# The J-matrix engine: Coulomb matrices from Hermite Gaussians

Take a cluster of copper atoms as a model of a piece of wiring metal, and give every atom a shell of d-type basis functions. In Hartree-Fock theory the Coulomb matrix of this cluster is

$$J_{ab}=\sum_{cd}(ab|cd)\,D_{cd},\qquad (ab|cd)=\iint\frac{\chi_a(\mathbf r_1)\chi_b(\mathbf r_1)\,\chi_c(\mathbf r_2)\chi_d(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

The J-matrix engine yields $J_{ab}$ without forming any four-index integral $(ab|cd)$. It first condenses the density matrix into coefficients of Hermite Gaussians, then lets these interact, and returns to the basis functions at the end.

## Conventions and result

Atomic units are used: lengths in bohr, energies in hartree. The basis functions are real and the density matrix $D$ is symmetric. A primitive function $\chi_a$ is a product of powers of $x_A=x-A_x$, $y_A$, $z_A$ and the Gaussian $e^{-\zeta_a|\mathbf r-\mathbf A|^2}$, with $\zeta_a>0$.

The label $p$ denotes a primitive product and also its exponent:

$$p=\zeta_a+\zeta_b,\qquad \mathbf P=\frac{\zeta_a\mathbf A+\zeta_b\mathbf B}{p}.$$

For the pair $cd$ the corresponding quantities are $q$ and $\mathbf Q$. The Hermite Gaussians are

$$\Lambda^p_{tuv}(\mathbf r)=\partial_{P_x}^t\partial_{P_y}^u\partial_{P_z}^v\,e^{-p|\mathbf r-\mathbf P|^2},$$

and the coefficients $E$ are defined by

$$\chi_a\chi_b=\sum_{p\in ab}\sum_{tuv}E^{ab,p}_{tuv}\Lambda^p_{tuv}.$$

Normalisation and contraction coefficients are absorbed into $E$. Further, let

$$\alpha=\frac{pq}{p+q},\quad \mathbf R=\mathbf P-\mathbf Q=(X,Y,Z),\quad F_\nu(x)=\int_0^1 s^{2\nu}e^{-xs^2}ds,$$

$$R_{tuv}(\alpha,\mathbf R)=\partial_X^t\partial_Y^u\partial_Z^v\,F_0(\alpha|\mathbf R|^2).$$

The result has three steps:

$$D_q(t'u'v')=\sum_{cd}D_{cd}\,E^{cd,q}_{t'u'v'}\qquad(1)$$

$$J_p(tuv)=\sum_q\frac{2\pi^{5/2}}{pq\sqrt{p+q}}\sum_{t'u'v'}(-1)^{t'+u'+v'}R_{t+t',u+u',v+v'}(\alpha,\mathbf R)\,D_q(t'u'v')\qquad(2)$$

$$J_{ab}=\sum_{p\in ab}\sum_{tuv}E^{ab,p}_{tuv}\,J_p(tuv)\qquad(3)$$

In (1) the sum covers the function pairs that contain the primitive product $q$. The orders $cd$ and $dc$ give the same charge distribution, so a loop over unordered pairs gives each pair with $c\ne d$ the weight 2.

## Route A: differentiate in real space

**A1. Expand the products.** A Cartesian primitive product factorises into $x$, $y$ and $z$ parts, so one dimension suffices. Write $\Lambda_t=\partial_{P_x}^t e^{-p(x-P_x)^2}$. One derivative gives the factor $2p(x-P_x)$, and the Leibniz rule for the other $t$ derivatives gives

$$\Lambda_{t+1}=2p(x-P_x)\Lambda_t-2pt\,\Lambda_{t-1}.$$

Solved for the product with $x-P_x$, this reads

$$(x-P_x)\Lambda_t=\frac{1}{2p}\Lambda_{t+1}+t\,\Lambda_{t-1}.$$

With $x_A=(x-P_x)+X_{PA}$ and $X_{PA}=P_x-A_x$, multiplication by $x_A$ raises the power $m$ of $x_A$ by one. Comparing coefficients gives

$$E_t^{m+1,n}=\frac{1}{2p}E_{t-1}^{mn}+X_{PA}E_t^{mn}+(t+1)E_{t+1}^{mn}.$$

For the power $n$ of $x_B$ the same rule holds with $X_{PB}$. Completing the square supplies the start value

$$E_0^{00}=K=e^{-\zeta_a\zeta_b(A_x-B_x)^2/p}.$$

Coefficients with $t<0$ or $t>m+n$ vanish, so the expansion is finite.

**A2. Integrate two spherical Gaussians.** Insert

$$\frac1{r_{12}}=\frac{2}{\sqrt\pi}\int_0^\infty e^{-g^2r_{12}^2}dg .$$

The integral over both positions is then Gaussian:

$$\iint e^{-p|\mathbf r_1-\mathbf P|^2-q|\mathbf r_2-\mathbf Q|^2-g^2r_{12}^2}d^3r_1d^3r_2=\frac{\pi^3}{[(p+q)(\alpha+g^2)]^{3/2}}\exp\!\left(-\frac{\alpha g^2}{\alpha+g^2}|\mathbf R|^2\right).$$

Substitute $s^2=g^2/(\alpha+g^2)$. Then $dg=\sqrt\alpha\,(1-s^2)^{-3/2}ds$ and $\alpha+g^2=\alpha/(1-s^2)$. The powers of $1-s^2$ cancel, which leaves

$$\iint\frac{e^{-p|\mathbf r_1-\mathbf P|^2}e^{-q|\mathbf r_2-\mathbf Q|^2}}{r_{12}}d^3r_1d^3r_2=\frac{2\pi^{5/2}}{pq\sqrt{p+q}}\,F_0(\alpha|\mathbf R|^2).$$

**A3. Differentiate with respect to the centres.** Each derivative of the integrand is a polynomial times a Gaussian, which is integrable against $1/r_{12}$ uniformly for bounded $\mathbf P$ and $\mathbf Q$. The derivatives may therefore be taken outside the integral. Since $\mathbf R=\mathbf P-\mathbf Q$, each derivative in $\mathbf P$ acts as $+\partial_{\mathbf R}$ and each in $\mathbf Q$ as $-\partial_{\mathbf R}$:

$$\iint\frac{\Lambda^p_{tuv}(\mathbf r_1)\Lambda^q_{t'u'v'}(\mathbf r_2)}{r_{12}}d^3r_1d^3r_2=\frac{2\pi^{5/2}}{pq\sqrt{p+q}}(-1)^{t'+u'+v'}R_{t+t',u+u',v+v'}(\alpha,\mathbf R).$$

**A4. Sum over the density first.** Insert the expansions of $\chi_a\chi_b$ and $\chi_c\chi_d$ into $J_{ab}$. All sums are finite, so their order is free. The indices $c$ and $d$ occur in $D_{cd}E^{cd,q}_{t'u'v'}$ alone, and their sum is (1). The sum over $q,t',u',v'$ is then (2), and the remaining sum is (3).

The values of $R$ follow from a recursion. Define $R^{(\nu)}_{000}=(-2\alpha)^\nu F_\nu(\alpha|\mathbf R|^2)$ and let $R^{(\nu)}_{tuv}$ be its derivatives. Because $F_\nu'=-F_{\nu+1}$, one has $\partial_XR^{(\nu)}_{000}=X R^{(\nu+1)}_{000}$, and the Leibniz rule gives

$$R^{(\nu)}_{t+1,u,v}=t\,R^{(\nu+1)}_{t-1,u,v}+X\,R^{(\nu+1)}_{tuv}.$$

The required values are those with $\nu=0$.

## Route B: multiply polynomials in Fourier space

**B1. Transform the products.** Use $\hat f(\mathbf k)=\int f(\mathbf r)e^{-\mathrm i\mathbf k\cdot\mathbf r}d^3r$ and abbreviate $\boldsymbol\kappa=-\mathrm i\mathbf k$. In one dimension the Gaussian product without powers has the transform $K\,G(\kappa)$ with

$$G(\kappa)=\sqrt{\frac{\pi}{p}}\,e^{\kappa^2/4p+\kappa P_x}.$$

Multiplying a function by $x_A$ turns its transform into $(d/d\kappa-A_x)$ times that transform. Since $dG/d\kappa=(\kappa/2p+P_x)G$, the transform of $x_A^m x_B^n e^{-\zeta_ax_A^2-\zeta_bx_B^2}$ is a polynomial $e^{mn}(\kappa)$ times $G$, with

$$e^{m+1,n}(\kappa)=\left(\frac{\kappa}{2p}+X_{PA}+\frac{d}{d\kappa}\right)e^{mn}(\kappa),\qquad e^{00}=K.$$

The rule for $n$ contains $X_{PB}$ instead. A derivative of a Gaussian with respect to $P_x$ multiplies its transform by $\kappa$, so $\Lambda_t$ has the transform $\kappa^tG$. The coefficients of $e^{mn}(\kappa)=\sum_tE_t^{mn}\kappa^t$ are thus the expansion coefficients defined above.

**B2. Transform the whole density.** Let $\rho=\sum_{cd}D_{cd}\chi_c\chi_d$. Collecting equal monomials for each $q$ gives

$$\hat\rho(\mathbf k)=\sum_q\left(\frac{\pi}{q}\right)^{3/2}e^{-k^2/4q-\mathrm i\mathbf k\cdot\mathbf Q}\sum_{t'u'v'}D_q(t'u'v')\,\kappa_x^{t'}\kappa_y^{u'}\kappa_z^{v'}.$$

The coefficient of each monomial is exactly (1): the condensed density is a set of polynomial coefficients.

**B3. Apply the Coulomb kernel.** The transform of $1/r$ is $4\pi/k^2$. Parseval's theorem gives

$$J_{ab}=\frac{1}{(2\pi)^3}\int\frac{4\pi}{k^2}\,\big[\widehat{\chi_a\chi_b}(\mathbf k)\big]^*\,\hat\rho(\mathbf k)\,d^3k .$$

For real $\mathbf k$, complex conjugation changes $\kappa_x$ into $-\kappa_x$. Each direction therefore contributes

$$(-\kappa_x)^t\kappa_x^{t'}=(-1)^{t'}(\mathrm ik_x)^{t+t'},$$

and $(\mathrm ik_x)^{t+t'}e^{\mathrm i\mathbf k\cdot\mathbf R}=\partial_X^{t+t'}e^{\mathrm i\mathbf k\cdot\mathbf R}$. The Gaussian factors combine through $1/p+1/q=1/\alpha$. A pair of monomials thus contributes

$$(-1)^{t'+u'+v'}\frac{1}{2\pi^2}\left(\frac{\pi^2}{pq}\right)^{3/2}\partial_X^{t+t'}\partial_Y^{u+u'}\partial_Z^{v+v'}W(\mathbf R),\qquad W(\mathbf R)=\int\frac{e^{-k^2/4\alpha+\mathrm i\mathbf k\cdot\mathbf R}}{k^2}d^3k .$$

The Gaussian factor permits the derivatives to stand outside the integral.

**B4. Evaluate the remaining integral.** The angular integration gives $4\pi\sin(k|\mathbf R|)/(k|\mathbf R|)$, and this sine quotient equals $\int_0^1\cos(k|\mathbf R|s)\,ds$. Hence

$$W=4\pi\int_0^1ds\int_0^\infty e^{-k^2/4\alpha}\cos(k|\mathbf R|s)\,dk=4\pi\sqrt{\pi\alpha}\,F_0(\alpha|\mathbf R|^2).$$

The prefactors multiply to

$$\frac{1}{2\pi^2}\,\frac{\pi^3}{(pq)^{3/2}}\,4\pi\sqrt{\pi\alpha}=\frac{2\pi^{5/2}}{pq\sqrt{p+q}} .$$

Multiplication by $D_q$ and summation over $q$ give (2). The coefficients $E^{ab,p}_{tuv}$ of the first factor then give (3).

## What each route assumes

Both routes assume a finite set of real basis functions built from Gaussians with positive exponents. The symmetry of $D$ enters through the weight 2 for unordered pairs.

| | Route A | Route B |
|---|---|---|
| Coulomb kernel | Gaussian integral representation of $1/r_{12}$ | Fourier transform $4\pi/k^2$ in three dimensions |
| Theorem used | differentiation under the integral | Parseval's theorem for rapidly decreasing functions |
| Origin of the sign | $\mathbf R$ depends on $-\mathbf Q$ | complex conjugation of one transform |
| Origin of $D_q$ | reordering of finite sums | collection of equal monomials |

The routes also show what happens for another kernel $w(r_{12})$. If its integral over two spherical Gaussians exists and may be differentiated, route A replaces the prefactor times $F_0$ by the new function of $\mathbf R$. Steps (1) and (3) and the sign in (2) stay as they are.

## Operation count for (dd|dd)

Let $L$ be the sum of the two angular momenta in a pair. The indices obey $t+u+v\le L$. There are $(n+1)(n+2)/2$ triples with sum $n$, so their total number is

$$h(L)=\sum_{n=0}^{L}\frac{(n+1)(n+2)}{2}=\frac{(L+1)(L+2)(L+3)}{6}.$$

For given values of $R$, step (2) costs $h(L)h(L')$ multiply-adds per pair of primitive products. A dd pair has $L=4$ and $h=$ 35, which makes 1225 multiply-adds. The matrix elements are drawn from $h(8)=$ 165 distinct values of $R$.

For comparison, form the integrals from the same $R$ matrix. A pair of Cartesian d shells has 36 component products. With dense matrices $E$, the transformation of both sides and the contraction with $D$ cost

$$h^2n_c+h\,n_c^2+n_c^2$$

multiply-adds, where $n_c$ is the number of component products. This is 90756 per pair of pairs.

The plot below shows both counts for four uncontracted Cartesian shells of equal angular momentum $l$, with dense $E$; only integer $l$ correspond to actual shells, and the lines connect these values. The gap widens as $l$ grows, and for d shells the explicit integrals cost 74 times as much as step (2).

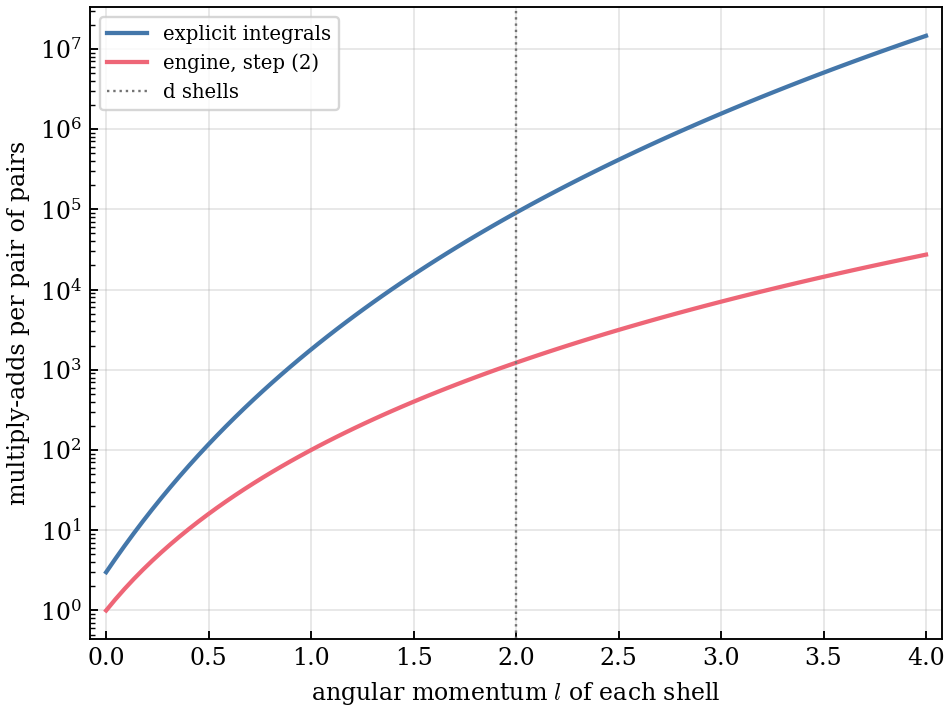

Now take a model cluster of 13 atoms with one uncontracted d shell per atom. It has 91 unordered shell pairs. Without screening, and without use of the bra-ket exchange symmetry, the engine needs 1.04 × 10⁷ multiply-adds, including steps (1) and (3) with dense $E$. The route through explicit integrals needs 7.52 × 10⁸, a factor of 72.4 more. The construction of $R$ is the same for both and is left out of these counts.

## Worked example: one element of a (dd|dd) class

Place two atoms, A and B, on the $z$ axis at $z=0$ and $z=d$, with an assumed distance $d=$ 5 bohr. Each atom carries two Cartesian $d_{zz}$ functions with the assumed exponents $\zeta_1=$ 0.6 and $\zeta_2=$ 0.2 bohr⁻². The numbers below belong to this model.

- The pair $ab$ has $\zeta_1$ on A and $\zeta_2$ on B.
- The pair $cd$ has $\zeta_2$ on A and $\zeta_1$ on B.
- The density elements are assumed to be $D_{cd}=D_{dc}=$ 0.5; all others are zero.

The functions contain no powers of $x$ or $y$, so $t=u=0$ throughout. With $\sigma=Z_{PA}+Z_{PB}$ and $\mu=Z_{PA}Z_{PB}$, the recursion gives, apart from the common factor $K$ and the normalisation constants,

$$E_0=\frac{3}{4p^2}+\frac{\sigma^2+2\mu}{2p}+\mu^2,\qquad E_1=\frac{3\sigma}{2p^2}+\frac{\mu\sigma}{p},$$

$$E_2=\frac{3}{4p^3}+\frac{\sigma^2+2\mu}{4p^2},\qquad E_3=\frac{\sigma}{4p^3},\qquad E_4=\frac{1}{16p^4}.$$

A normalised function has the squared constant $N^2=(2\zeta/\pi)^{3/2}\,16\zeta^2/3$. On the axis,

$$R_{00v}=\frac{d^v}{dZ^v}\,\frac{\sqrt\pi\,\mathrm{erf}(\sqrt\alpha Z)}{2\sqrt\alpha Z}.$$

Here $Z=$ −2.50 bohr and $\alpha=$ 0.400 bohr⁻². Steps (1) and (2) give, in atomic units:

| $v$ | $E^{ab}_{00v}$ | $D_q(00v)$ | $J_p(00v)$ |
|---|---|---|---|
| 0 | 0.03303 | 0.03303 | 0.8905 |
| 1 | 0.01370 | −0.01370 | 0.3215 |
| 2 | 3.806 × 10⁻⁴ | 3.806 × 10⁻⁴ | 0.1281 |
| 3 | −0.001903 | 0.001903 | −0.07029 |
| 4 | 2.378 × 10⁻⁴ | 2.378 × 10⁻⁴ | −0.3099 |

Step (3) multiplies the second column by the fourth and adds: $J_{ab}=$ 0.033929 hartree, or 0.9232 eV.

A direct integration checks this value without Hermite Gaussians. Integrating over the transverse coordinates of both electrons leaves the interaction

$$w(z)=\frac{\pi^2}{pq}\sqrt{\pi\alpha}\;e^{\alpha z^2}\,\mathrm{erfc}(\sqrt\alpha|z|),\qquad z=z_1-z_2,$$

because the transverse separation $\varrho$ has the weight $2\alpha\varrho\,e^{-\alpha\varrho^2}$ and is averaged over $1/\sqrt{\varrho^2+z^2}$. Numerical integration of the two axial charge profiles with $w$ gives 0.033929 hartree, in agreement with the engine.